# Specular loss and diffuse scatter from a shallow nickel grating

## Problem

A nickel grating is to serve as a height reference for a laser scatterometer. Its surface is

$$z=h(x)=a\sin Kx,\qquad K=\frac{2\pi}{\Lambda},$$

with amplitude $a$ = 10 nm (half the peak-to-valley height) and period $\Lambda$ = 3000 nm. The space above it is vacuum. A beam of wavelength $\lambda$ = 633 nm and power $P_i$ = 5 mW arrives in the $xz$ plane at $\theta_i$ = 30° from the mean normal. It is s-polarized, with its electric field along the grooves.

The metal is represented by an assumed model: a perfect conductor, whose flat surface has reflectance $R_0=1$. No measured constant of nickel enters, and all results belong to this model.

**(a)** Find the directions, efficiencies and powers of the two first diffraction orders.

**(b)** Find the power lost from the specular beam, and check the energy balance.

**(c)** A second grating of the same period, under the same beam, sends 0.015 mW into order $-1$. Find its amplitude.

**(d)** A blanket metal film on a wafer, also modeled as a perfect conductor, has random Gaussian heights with the same rms value $\sigma$ as the first grating. Find the specular reflectance of both surfaces in the Kirchhoff approximation. What rms height costs the film 1.0% of its specular power?

**(e)** The film has an assumed height autocovariance $\sigma^2\exp(-\rho^2/\ell^2)$, where $\rho$ is the lateral separation and the assumed correlation length is $\ell$ = 3000 nm. Find its bidirectional reflectance distribution function (BRDF) in the plane of incidence, on the specular side, at $\theta_s$ = 35°. Find also its total integrated scatter (TIS).

## Conventions and premises

Fields vary in time as $e^{-i\omega t}$. The illuminated area is taken to be so large that the beam is a plane wave, and its amplitude is set to 1. We write

$$k=\frac{2\pi}{\lambda},\qquad \alpha_0=k\sin\theta_i,\qquad \beta_0=k\cos\theta_i .$$

Heights are measured from the mean plane, so $\langle h\rangle=0$ and $\sigma^2=\langle h^2\rangle$, where the brackets denote an average over the surface. A scattered direction has polar angle $\theta_s$ and azimuth $\phi_s$, measured from the $+x$ axis. The efficiency $\eta$ of an outgoing wave is its power flux through a plane of constant $z$, divided by the incident flux through that plane.

The Rayleigh–Rice method rests on two premises. First, the reflected field is a sum of outgoing and decaying plane waves, and this sum may be continued down to the surface. Second, heights and slopes are small, $k|h|\ll1$ and $|\nabla h|\ll1$, so that the field can be expanded in powers of $h$. For the grating, $k$ = 0.00993 nm⁻¹, and the two small parameters are

$ka$ = (0.00993 nm⁻¹)(10 nm) = 0.0993 and $Ka$ = 0.0209.

## Solution

### The first-order field of a shallow relief

We solve the problem for a general relief $h(x,y)$, so that one formula serves both the grating and the film. The vectors $(1,0,\partial_xh)$ and $(0,1,\partial_yh)$ are tangent to the surface. On a perfect conductor the electric field has no component along either of them:

$$E_x+E_z\,\partial_xh=0,\qquad E_y+E_z\,\partial_yh=0\qquad\text{at }z=h. \tag{1}$$

For a flat surface the incident and reflected waves add up to

$$\mathbf E^{(0)}=\hat{\mathbf y}\,e^{i\alpha_0x}\left(e^{-i\beta_0z}-e^{i\beta_0z}\right)=-2i\,\hat{\mathbf y}\,e^{i\alpha_0x}\sin\beta_0z .$$

Now write $\mathbf E=\mathbf E^{(0)}+\mathbf E^{(1)}+\mathbf E^{(2)}+\dots$, where the superscript counts powers of $h$, and expand (1) about $z=0$. Because $E_z^{(0)}=0$, the slope terms drop out at first order. What remains is

$$E_x^{(1)}=0,\qquad E_y^{(1)}=-h\,\partial_zE_y^{(0)}=2i\beta_0\,h\,e^{i\alpha_0x}\qquad\text{at }z=0. \tag{2}$$

The relief thus acts as a source on the mean plane, with a strength proportional to the local height. On a large periodic patch, expand it in spatial frequencies $\mathbf f=(f_x,f_y)$, counted in cycles per unit length:

$$h=\sum_{\mathbf f}h_{\mathbf f}\,e^{2\pi i(f_xx+f_yy)} .$$

By (2), each component launches one plane wave, with $k_x=\alpha_0+2\pi f_x$, $k_y=2\pi f_y$ and $k_z=(k^2-k_x^2-k_y^2)^{1/2}$. When $k_z$ is positive imaginary, the wave decays and carries no power away. When $k_z$ is real, the wave travels in the direction given by

$$\sin\theta_s\cos\phi_s=\sin\theta_i+\lambda f_x,\qquad \sin\theta_s\sin\phi_s=\lambda f_y . \tag{3}$$

This wave has $E_x=0$ and $E_y=2i\beta_0h_{\mathbf f}$. Its field is perpendicular to its wave vector, which fixes $E_z=-(k_y/k_z)E_y$. Therefore

$$|\mathbf E|^2=4\beta_0^2\,|h_{\mathbf f}|^2\,Q,\qquad Q=1+\frac{k_y^2}{k_z^2}=1+\tan^2\theta_s\sin^2\phi_s .$$

Here $Q$ is the polarization factor for s-polarized incidence with both scattered polarizations collected. It equals 1 in the plane of incidence.

The flux of a plane wave along $z$ is proportional to $k_z|\mathbf E|^2$, and the corresponding incident value is $\beta_0$. With $k_z=k\cos\theta_s$, the efficiency is

$$\eta_{\mathbf f}=4\beta_0k_z\,Q\,|h_{\mathbf f}|^2=\frac{16\pi^2}{\lambda^2}\cos\theta_i\cos\theta_s\,Q\,|h_{\mathbf f}|^2 . \tag{4}$$

The squared length $|h_{\mathbf f}|^2$ cancels the unit of $1/\lambda^2$, so $\eta_{\mathbf f}$ is a pure number.

### (a) First-order efficiencies

For the grating, label the outgoing waves by their order $m$, with $f_x=m/\Lambda$ and $f_y=0$. Let $\theta_m$ be a signed angle, positive toward $+x$. Equation (3) becomes the grating equation,

$$\sin\theta_m=\sin\theta_i+m\frac{\lambda}{\Lambda},$$

and we write $\beta_m=k\cos\theta_m$. The sinusoid has two Fourier components, $h_{\pm1}=\pm a/(2i)$. By (2) they launch waves of amplitude $r_{\pm1}=\pm\beta_0a$. Putting $|h_{\pm1}|^2=a^2/4$ and $Q=1$ into (4) gives

$$\boxed{\eta_{\pm1}=\beta_0\beta_{\pm1}a^2=\left(\frac{2\pi a}{\lambda}\right)^2\cos\theta_i\cos\theta_{\pm1}} \tag{5}$$

The data give $\lambda/\Lambda$ = (633 nm)/(3000 nm) = 0.211, $(ka)^2$ = 0.00985 and $\cos\theta_i$ = 0.866. The power in each order is $\eta_mP_i$.

| Order $m$ | $\sin\theta_m$ | $\theta_m$ | $\cos\theta_m$ | Efficiency | Power |
|---|---|---|---|---|---|
| $+1$ | 0.711 | 45.3° | 0.703 | 0.600% | 0.0300 mW |
| $-1$ | 0.289 | 16.8° | 0.957 | 0.817% | 0.0408 mW |

The profile is symmetric, yet the two powers differ. Their ratio is $\eta_{-1}/\eta_{+1}=\cos\theta_{-1}/\cos\theta_{+1}$ = 1.36, independent of $a$ at this order. The order that leaves nearer the normal is the brighter one.

### (b) Specular loss and energy balance

Since $\langle h\rangle=0$, the first-order field has no specular component. The specular loss must therefore come from the second-order field. For the grating the field stays along $y$, and the second-order part of (1) reads

$$E_y^{(2)}=-h\,\partial_zE_y^{(1)}-\tfrac12h^2\,\partial_z^2E_y^{(0)}\qquad\text{at }z=0 .$$

The last term vanishes because $\sin\beta_0z$ has zero curvature at $z=0$. In the first term, the derivative multiplies each first-order wave by $i\beta_m$, so

$$E_y^{(2)}=2\beta_0\,h\,e^{i\alpha_0x}\sum_{m=\pm1}\beta_mh_me^{imKx}.$$

The specular part comes from the products $h_{-m}h_m=a^2/4$. Adding it to the flat-surface amplitude $-1$ gives

$$r_0=-1+\tfrac12\beta_0\left(\beta_{+1}+\beta_{-1}\right)a^2 .$$

Both first orders propagate, so $\beta_{\pm1}$ are real. Squaring and keeping terms through $a^2$,

$$\eta_0=1-\beta_0\left(\beta_{+1}+\beta_{-1}\right)a^2=1-\eta_{+1}-\eta_{-1}. \tag{6}$$

The power missing from the specular beam equals the power in the two first orders. The other terms of $E_y^{(2)}$ feed the orders $\pm2$, whose power begins at $a^4$. The specular loss is 1.42%, or 0.0708 mW, which leaves 4.929 mW in the specular beam.

To check the expansion, put the plane-wave sum into the condition $E_y=0$ at $z=a\sin Kx$ without expanding in $a$. The Jacobi–Anger identity $e^{iu\sin t}=\sum_nJ_n(u)e^{int}$, with Bessel functions $J_n$, gives one equation for each harmonic $n$:

$$\sum_mJ_{n-m}(\beta_ma)\,r_m=-J_{-n}(\beta_0a).$$

Keep $m$ and $n$ from $-2$ to $2$, solve the five equations, and form $\eta_m=(\beta_m/\beta_0)|r_m|^2$. The result is $\eta_{+1}$ = 0.597% and $\eta_{-1}$ = 0.810%. Both agree with (5) to within 1% of their values.

### (c) Amplitude from a power reading

The second grating has the same period, so its angles are those of part (a). Its efficiency is

$\eta_{-1}$ = (0.015 mW)/(5 mW) = 0.00300.

Solving (5) for the amplitude gives

$$a=\frac{\lambda}{2\pi}\sqrt{\frac{\eta_{-1}}{\cos\theta_i\cos\theta_{-1}}} .$$

Its amplitude is therefore (101 nm) × 0.0602 = **6.06 nm**. Because of the square root, a small relative error in the power ratio produces half that relative error in the amplitude.

### (d) Kirchhoff specular reflectance

The Kirchhoff approximation replaces the expansion in height by a different premise. Each surface element carries the current that its tangent plane would carry, $2\hat{\mathbf n}\times\mathbf H_{\rm inc}$, where $\hat{\mathbf n}$ is the unit normal and $\mathbf H_{\rm inc}$ the incident magnetic field. This presumes radii of curvature large compared with $\lambda$, no shadowing and no repeated reflection.

At height $h$ the incident wave has the phase factor $e^{i\alpha_0x-i\beta_0h}$. Radiation from that point into the specular direction adds the factor $e^{-i\alpha_0x-i\beta_0h}$, and the product is $e^{-2i\beta_0h}$.

The current on an element of area $dA$ contains $\hat{\mathbf n}\,dA=(-\partial_xh,-\partial_yh,1)\,dx\,dy$. The slope terms, multiplied by $e^{-2i\beta_0h}$, are proportional to derivatives of that same exponential and average to zero over the periodic patch. The remaining term is the flat-surface current times the phase factor. The coherent reflectance, defined as the squared modulus of the mean specular amplitude, is then

$$R_{\rm spec}=R_0\left|\left\langle e^{-2i\beta_0h}\right\rangle\right|^2 .$$

For Gaussian heights, completing the square gives

$$\frac{1}{\sqrt{2\pi}\,\sigma}\int_{-\infty}^{\infty}e^{-h^2/2\sigma^2}e^{-2i\beta_0h}\,dh=e^{-2\beta_0^2\sigma^2},$$

and so

$$\boxed{R_{\rm spec}=R_0\,e^{-g},\qquad g=\left(\frac{4\pi\sigma\cos\theta_i}{\lambda}\right)^2} \tag{7}$$

For the sinusoid, the Jacobi–Anger identity gives the average $J_0(2\beta_0a)$. Here $\sigma^2=a^2/2$, so $g=2\beta_0^2a^2$ and $R_{\rm spec}=R_0J_0^2(\sqrt{2g})$. The two series are

$$e^{-g}=1-g+\tfrac12g^2-\dots,\qquad J_0^2\left(\sqrt{2g}\right)=1-g+\tfrac38g^2-\dots$$

To first order in $g$, the Kirchhoff loss depends on the rms height and does not distinguish the two height distributions.

With $\sigma=a/\sqrt2$ = 7.07 nm,

$g$ = [4π × (7.07 nm) × 0.866/(633 nm)]² = 0.01478.

The specular reflectance is **0.98533** for the film and **0.98530** for the grating.

Inverting (7) gives the rms height for a chosen reflectance:

$$\sigma=\frac{\lambda}{4\pi\cos\theta_i}\sqrt{\ln\frac{R_0}{R_{\rm spec}}} .$$

A loss of 1.0% corresponds to $\sigma$ = **5.83 nm**.

We can now compare the two methods on the grating. Dividing the loss in (6) by $g$, and expanding the cosines in $\lambda/\Lambda$, gives

$$\frac{\eta_{+1}+\eta_{-1}}{g}=\frac{\cos\theta_{+1}+\cos\theta_{-1}}{2\cos\theta_i}=1-\frac{(\lambda/\Lambda)^2}{2\cos^4\theta_i}+\dots$$

At order $a^2$ the two losses coincide in the limit of a long period, where the diffracted beams leave close to the specular beam. For the given period the ratio is 0.959, so $g$ overstates the Rayleigh–Rice loss.

The plot below shows the two efficiencies (5) and their sum as the period is varied, with $a$ = 10 nm, $\lambda$ = 633 nm and $\theta_i$ = 30° held fixed. As $\lambda/\Lambda\to0$ the two orders become equally bright and their sum reaches the Kirchhoff loss $g$; the given grating lies at $\lambda/\Lambda$ = 0.211. As the period shortens, order $+1$ loses more than order $-1$ gains, so the sum falls ever further below $g$ until order $+1$ grazes the surface at $\lambda/\Lambda=1-\sin\theta_i$ = 0.50.

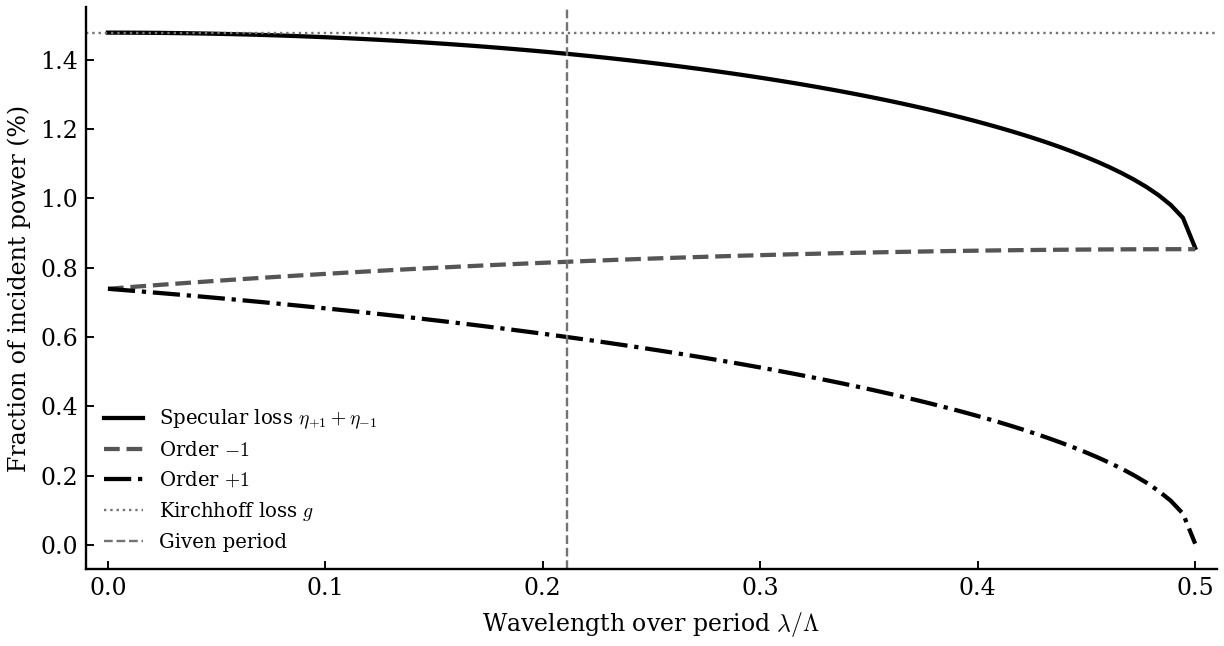

### (e) BRDF and total integrated scatter

A random surface has a continuum of spatial frequencies. Define its two-sided, two-dimensional power spectral density $S(\mathbf f)$ so that $S\,d^2f$ is the mean sum of $|h_{\mathbf f}|^2$ over the cell $d^2f$. Then $\int S\,d^2f=\sigma^2$, and $S$ has the unit nm⁴. By (4), the power scattered by one cell is

$$\frac{dP_s}{P_i}=\frac{16\pi^2}{\lambda^2}\cos\theta_i\cos\theta_s\,Q\,S(\mathbf f)\,d^2f . \tag{8}$$

The Jacobian of (3) converts the cell into a solid angle $d\Omega=\sin\theta_s\,d\theta_s\,d\phi_s$:

$$d^2f=\frac{\cos\theta_s}{\lambda^2}\,d\Omega .$$

The BRDF is defined as $dP_s/(P_i\cos\theta_s\,d\Omega)$. Hence

$$\boxed{\mathrm{BRDF}=\frac{16\pi^2}{\lambda^4}\cos\theta_i\cos\theta_s\,Q\,S(\mathbf f)} \tag{9}$$

By the Wiener–Khinchin theorem, $S$ is the Fourier transform of the autocovariance. For the film, with $f=|\mathbf f|$,

$$S(\mathbf f)=\pi\sigma^2\ell^2\exp\left(-\pi^2\ell^2f^2\right).$$

At the detector $\phi_s=0$ and $Q=1$. Equation (3) gives $f$ = 1.16 × 10⁻⁴ nm⁻¹, where $S$ = 4.26 × 10⁸ nm⁴. With $\cos\theta_s$ = 0.819, equation (9) gives

BRDF = (9.84 × 10⁻¹⁰ nm⁻⁴) × 0.866 × 0.819 × (4.26 × 10⁸ nm⁴) = **0.297 sr⁻¹**.

The TIS is the diffusely scattered power divided by the total reflected power, which for a perfect conductor is $P_i$. Introduce the direction cosines $p=\sin\theta_s\cos\phi_s$ and $q=\sin\theta_s\sin\phi_s$, and integrate (8) over the propagating waves, $p^2+q^2<1$:

$$\mathrm{TIS}=\frac{16\pi^2}{\lambda^2}\cos\theta_i\int W\,S\,d^2f,\qquad W=Q\cos\theta_s=\frac{1-p^2}{\sqrt{1-p^2-q^2}} . \tag{10}$$

Frequencies outside this region contribute to $\sigma$ but not to the TIS. If the spectrum is concentrated so close to $\mathbf f=0$ that the scatter stays near the specular direction, $W$ may be replaced by its specular value $\cos\theta_i$. The remaining integral is $\sigma^2$, and

$$\boxed{\mathrm{TIS}\approx\left(\frac{4\pi\sigma\cos\theta_i}{\lambda}\right)^2=g} \tag{11}$$

This equals the specular loss in (7) to first order in $g$.

For the film, still at order $\sigma^2$, we can also derive the leading correction to (11) from the finite width of the spectrum. The weight $S$ is a Gaussian in $p$ and $q$, centered on $(\sin\theta_i,0)$. Its variance along each axis is $\varepsilon^2/2$, where $\varepsilon=\lambda/(\pi\ell)$ = 0.0672. For $\varepsilon\ll1-\sin\theta_i$, expand $W$ to second order about the center, where $\partial_p^2W=-1/\cos^3\theta_i$ and $\partial_q^2W=1/\cos\theta_i$. The linear and mixed terms average to zero, leaving

$$\frac{\mathrm{TIS}}{g}=1+\frac{\varepsilon^2}{4\cos\theta_i}\left(\partial_p^2W+\partial_q^2W\right)+\dots=1-\frac{\varepsilon^2\sin^2\theta_i}{4\cos^4\theta_i}+\dots$$

This ratio is 0.9995, and numerical integration of (10) gives 0.9995. At order $\sigma^2$, the model film therefore has a TIS of **1.48%** and scatters 0.0739 mW diffusely. The model grating, at the same rms height and to the same order in height, sends 0.0708 mW into its two first orders.